Freezing undercooling of solder balls: response to cooling rate, size and nucleation rate

QUESTION

A large batch of identical balls, a model for Sn-0.7Cu solder joints, is cooled from the melt. The undercooling ΔT is the liquidus temperature minus the temperature of a ball, so it is positive below the liquidus. The model has three premises.

1. Each ball is a sphere of diameter d and volume V = πd³/6, uniform in temperature. It passes the liquidus fully liquid at time t = 0 and cools at a constant rate q, so that ΔT = qt.

2. Nuclei appear as a Poisson process, at the rate J = J₀ exp(ΔT/w) per unit volume for ΔT ≥ 0. None appear above the liquidus. J₀ and w are constants, and w is the extra undercooling that multiplies J by e.

3. The first nucleus freezes the whole ball at once, and the balls do not affect one another. The undercooling at that moment is the freezing undercooling of the ball.

The reference case has d = 0.3 mm and q = 1 K/s, with the assumed parameters w = 2 K and J₀ = 0.01 cm⁻³ s⁻¹. All numerical results are those of this model and are not measured properties of the alloy.

Find the distribution of freezing undercoolings, its mode and its standard deviation. Then, starting each time from the reference case, predict the sign of the response to each change below and calculate its size.

(a) The cooling rate is varied from 0.01 to 10 K/s.

(b) The diameter is halved.

(c) A nucleation catalyst multiplies J₀ by an assumed factor k = 100 at unchanged w, first in all balls, then in a fraction φ = 0.5 of them.

(d) The parameter w is raised to an assumed value w′ = 3 K, first at fixed J₀, then with J held fixed at the most probable freezing undercooling of the reference case.

(e) The number N of joints in a package rises from 100 to 1000. Consider the first and the last joint to freeze.

(f) Cooling is halted at ΔTₕ = 26 K for a time tₕ = 10 s and then resumed at the same rate.

SOLUTION

The distribution

Let S be the fraction of balls still liquid. A liquid ball freezes during dt with probability VJ dt, so dS/dt = −VJS. With dt = dΔT/q and S = 1 at ΔT = 0, integration gives

S = exp{−a[exp(ΔT/w) − 1]}, where a = VJ₀w/q.  (1)

This is exp(a) times the function

G = exp[−(VJ₀w/q) exp(ΔT/w)],  (2)

which, taken over all real ΔT, is the survival function of the Gumbel distribution for minima. For ΔT ≥ 0 we have G ≤ exp(−a), and therefore

0 ≤ S − G = [exp(a) − 1]G ≤ 1 − exp(−a) < a.

We take a ≪ 1 as a fourth premise and use (2) for S from here on. In the reference case a = 2.83 × 10⁻⁷, and the largest value in changes (a) to (d) is 6.46 × 10⁻⁵.

Put z = a exp(ΔT/w). Then S = exp(−z) and dz/dΔT = z/w, so the probability density of the freezing undercooling is

f = −dS/dΔT = (z/w) exp(−z).

Its slope, (z/w²)(1 − z) exp(−z), passes from positive to negative at z = 1. The mode is therefore

ΔTₘ = w ln(1/a) = w ln[q/(VJ₀w)].  (3)

Since z = VJw/q, the condition z = 1 can also be written

VJ(ΔTₘ) × (w/q) = 1.  (4)

The density thus peaks where the nucleation frequency of one ball, VJ, times the time needed to cool through w equals one. The predictions below start from this balance.

Because S = exp(−z), the value of z at freezing is exponentially distributed with mean 1, and the freezing undercooling is

ΔT = ΔTₘ + w ln z.  (5)

The average of zˢ is Γ(1 + s), so the cumulants of ln z are the derivatives of ln Γ(1 + s) at s = 0. The first is −γ, where γ = 0.577 is Euler's constant, and the second is π²/6. The mean and the standard deviation follow:

⟨ΔT⟩ = ΔTₘ − γw,  σ = πw/√6.  (6)

The reference case has V = 1.41 × 10⁻⁵ cm³, ΔTₘ = 30.2 K, ⟨ΔT⟩ = 29.0 K and σ = 2.57 K. At the mode the liquid fraction is 1/e = 0.368.

Let a prime mark a changed case. The quantities q, V and J₀ enter (2) through a alone. If a change at fixed w turns a into κa, then (2), (3) and (6) give

ΔTₘ′ − ΔTₘ = −w ln κ,  σ′ = σ,  S′ = S^κ at equal ΔT.  (7)

Such a change moves the whole distribution along the undercooling axis and preserves its shape.

(a) Cooling rate

Prediction. Faster cooling shortens the time w/q. To keep the balance (4), J must be larger, so the balls freeze at a greater undercooling. J grows exponentially with ΔT, so equal factors in q give equal steps in ΔTₘ. The width in temperature is set by w and stays the same.

Calculation. Here κ = q/q′, and (7) gives a shift of w ln(q′/q). Each factor of ten in rate adds w ln 10 = 4.61 K. The freezing times t = ΔT/q′ have the standard deviation σ/q′. The liquid fraction at the reference mode, 30.2 K, becomes exp(−q/q′).

q′ (K/s) | mode (K) | mean (K) | σ/q′ (s) | liquid fraction at the reference mode
0.01 | 20.9 | 19.8 | 257 | 3.72 × 10⁻⁴⁴
0.1 | 25.6 | 24.4 | 25.7 | 4.54 × 10⁻⁵
1 | 30.2 | 29.0 | 2.57 | 0.368
10 | 34.8 | 33.6 | 0.257 | 0.905

Over the whole range the mode rises by 13.8 K, while σ stays at 2.57 K.

The mode is reached at the time tₘ = ΔTₘ/q, and (3) gives ∂tₘ/∂q = (w − ΔTₘ)/q². This is negative, since ΔTₘ > w throughout the range. Faster cooling therefore freezes the balls colder but sooner: tₘ falls from 2090 s at the lowest rate to 3.48 s at the highest.

The lowest rate has the largest a in the table, a = 2.83 × 10⁻⁵. Numerical integration of the density belonging to (1) gives there a mean that exceeds the value (6) by 6.2 × 10⁻⁴ K and a standard deviation that falls short of it by 0.0026 K.

(b) Diameter

Prediction. A smaller ball has a lower nucleation frequency VJ at every undercooling. It must cool further before (4) is met, so the mode rises. The width does not change.

Calculation. Halving d gives κ = 1/8, and

ΔTₘ′ − ΔTₘ = 3w ln 2 = 4.16 K.

The new mode is 34.3 K. At the reference mode the liquid fraction rises from 0.368 to exp(−1/8) = 0.882. Volume and rate enter (2) as the ratio V/q, so cooling the small balls at q/8 = 0.125 K/s restores the reference distribution of undercoolings.

(c) Catalyst

Prediction. With a larger J₀ the balance (4) is met at a smaller undercooling. If all balls are treated, the distribution moves down and keeps its width. If a part of the batch is treated, the batch consists of two groups with different means. The overall mean then falls by less, and the separation of the groups adds to the width.

Calculation. For treated balls κ = k, so their mode falls by

D = w ln k = 9.21 K,

to 20.9 K. This κ equals that of the lowest rate in (a), so the two changes give the same distribution of undercoolings.

In the partly treated batch the liquid fraction is φS^k + (1 − φ)S. Its mean is the weighted mean of the two groups and lies φD = 4.61 K below the reference mean. By the law of total variance, its variance is the variance within a group plus the variance of the group means:

σ′² = π²w²/6 + φ(1 − φ)D².

Hence σ′ = 5.27 K, which is 2.06 times the reference value.

Applying (6) to this mixed batch would give an apparent parameter √6 σ′/π = 4.11 K in place of w = 2 K. A change of rate, however, shifts both groups equally, so the mean still moves by w ln 10 per factor of ten in q. In the mixed batch the width and the response to rate thus give different values of w, whereas for identical balls they give the same value.

(d) The parameter w

Prediction. By (6) the width grows in proportion to w. The response of the mode depends on what is held fixed, because w enters both factors of (4).

At fixed J₀, raising w by a small fraction ε lowers ln J at the old mode by εΔTₘ/w and raises ln(w/q) by ε. Since ΔTₘ/w = 15.1 exceeds 1, the product in (4) drops below one and the mode must rise.

If J is instead held fixed at the old mode, the first factor of (4) is unchanged there and the second grows. The product then exceeds one and the mode must fall.

Calculation. Let r = w′/w = 1.5. In both cases σ′ = rσ = 3.85 K. At fixed J₀, (3) gives ∂ΔTₘ/∂w = ΔTₘ/w − 1 for a small change, and for the finite change

ΔTₘ′ = r(ΔTₘ − w ln r) = 44.0 K.

The mode rises by 13.9 K.

With J fixed at the old mode, the new rate is J′ = J(ΔTₘ) exp[(ΔT − ΔTₘ)/w′], which corresponds to the prefactor J₀′ = J₀ exp[ΔTₘ(1/w − 1/w′)]. Dividing the new balance (4) by the old one gives r exp[(ΔTₘ′ − ΔTₘ)/w′] = 1, so

ΔTₘ′ = ΔTₘ − w′ ln r = 28.9 K.

The mode falls by 1.22 K.

The probability density f of the freezing undercooling is plotted for the reference case and for four changes made from it, all at d = 0.3 mm. Cooling at 10 K/s moves the peak up by 4.61 K without altering its shape, whereas a catalyst with k = 100 in a fraction φ = 0.5 of the balls splits it in two. Raising w to 3 K gives the same broader, lower peak in both versions of (d), but it lies above the reference mode at fixed J₀ and slightly below it when J is held fixed at that mode.

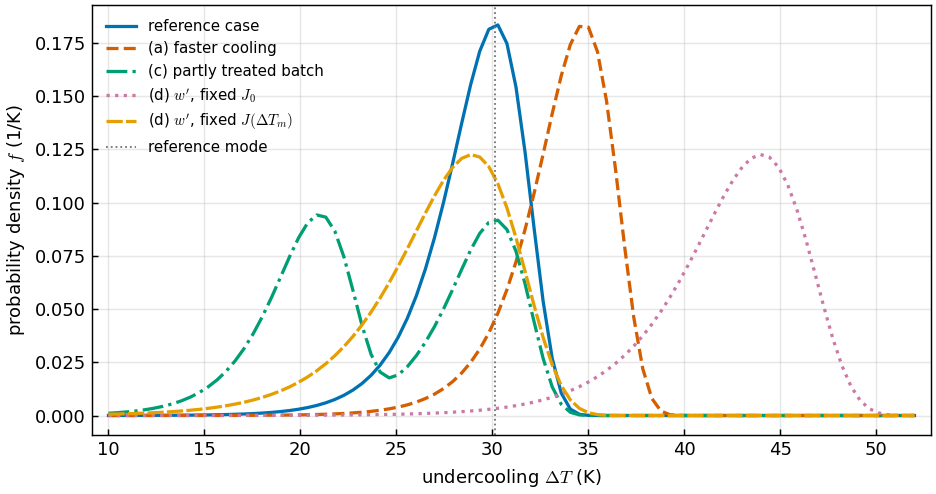

(e) Number of joints

Prediction. The distribution for each joint is unchanged, but a larger package samples more of both tails. The first joint freezes at a smaller undercooling and the last at a greater one. The first freezes when z is of order 1/N, and the last when exp(−z) is of order 1/N, that is, when z is of order ln N. By (5) the first moves as −w ln N and the last as w ln(ln N), so the first should move farther.

Calculation. All N joints are liquid with probability S^N = exp(−Nz). This is (2) for a single ball of volume NV, and the fourth premise becomes Na ≪ 1; the larger package has Na = 2.83 × 10⁻⁴. Setting the probability equal to 1/2 gives the median undercooling of the first freezing:

ΔT(first) = ΔTₘ + w ln[(ln 2)/N].

All N joints are frozen with probability [1 − exp(−z)]^N. Setting this equal to 1/2 gives the median for the last freezing:

ΔT(last) = ΔTₘ + w ln{−ln[1 − 2^(−1/N)]}.

N | first (K) | last (K) | difference (K)
100 | 20.21 | 33.37 | 13.15
1000 | 15.61 | 34.13 | 18.52

The first median falls by 4.61 K and the last rises by 0.76 K, as predicted. ΔTₘ cancels in their difference, which therefore depends on w and N but not on q, V or J₀. The corresponding time interval is this difference divided by the cooling rate. For the larger package it is 1850 s at 0.01 K/s and 1.85 s at 10 K/s.

(f) A halt in cooling

Prediction. Some balls that would have frozen at a greater undercooling now freeze during the halt, so the mean falls. J depends on the present undercooling and not on the history, so the balls that survive the halt behave afterwards like any balls that reach ΔTₕ as liquid.

Calculation. At the halt z has the value zₕ = exp[(ΔTₕ − ΔTₘ)/w] = 0.125, and the liquid fraction on arrival is exp(−zₕ) = 0.882. During the halt the nucleation frequency is constant, so a liquid ball survives it with probability exp(−n), where

n = VJ(ΔTₕ)tₕ = zₕqtₕ/w = 0.625.

The fraction of the whole batch that freezes during the halt is exp(−zₕ)[1 − exp(−n)] = 0.410.

Before the halt S′ = S, and after it S′ = exp(−n)S. The density beyond ΔTₕ is therefore multiplied by exp(−n) = 0.535, and since ΔTₕ < ΔTₘ its peak stays at ΔTₘ. The change of the mean is the integral of S′ − S over the undercooling. With dΔT = w dz/z it becomes

⟨ΔT⟩′ − ⟨ΔT⟩ = −w[1 − exp(−n)] E₁(zₕ),

where E₁(zₕ) is the integral of exp(−z)/z from zₕ to infinity. The mean falls by 1.51 K, to 27.5 K. As the halt is lengthened, 1 − exp(−n) tends to one, and the fall of the mean approaches its upper bound wE₁(zₕ) = 3.25 K.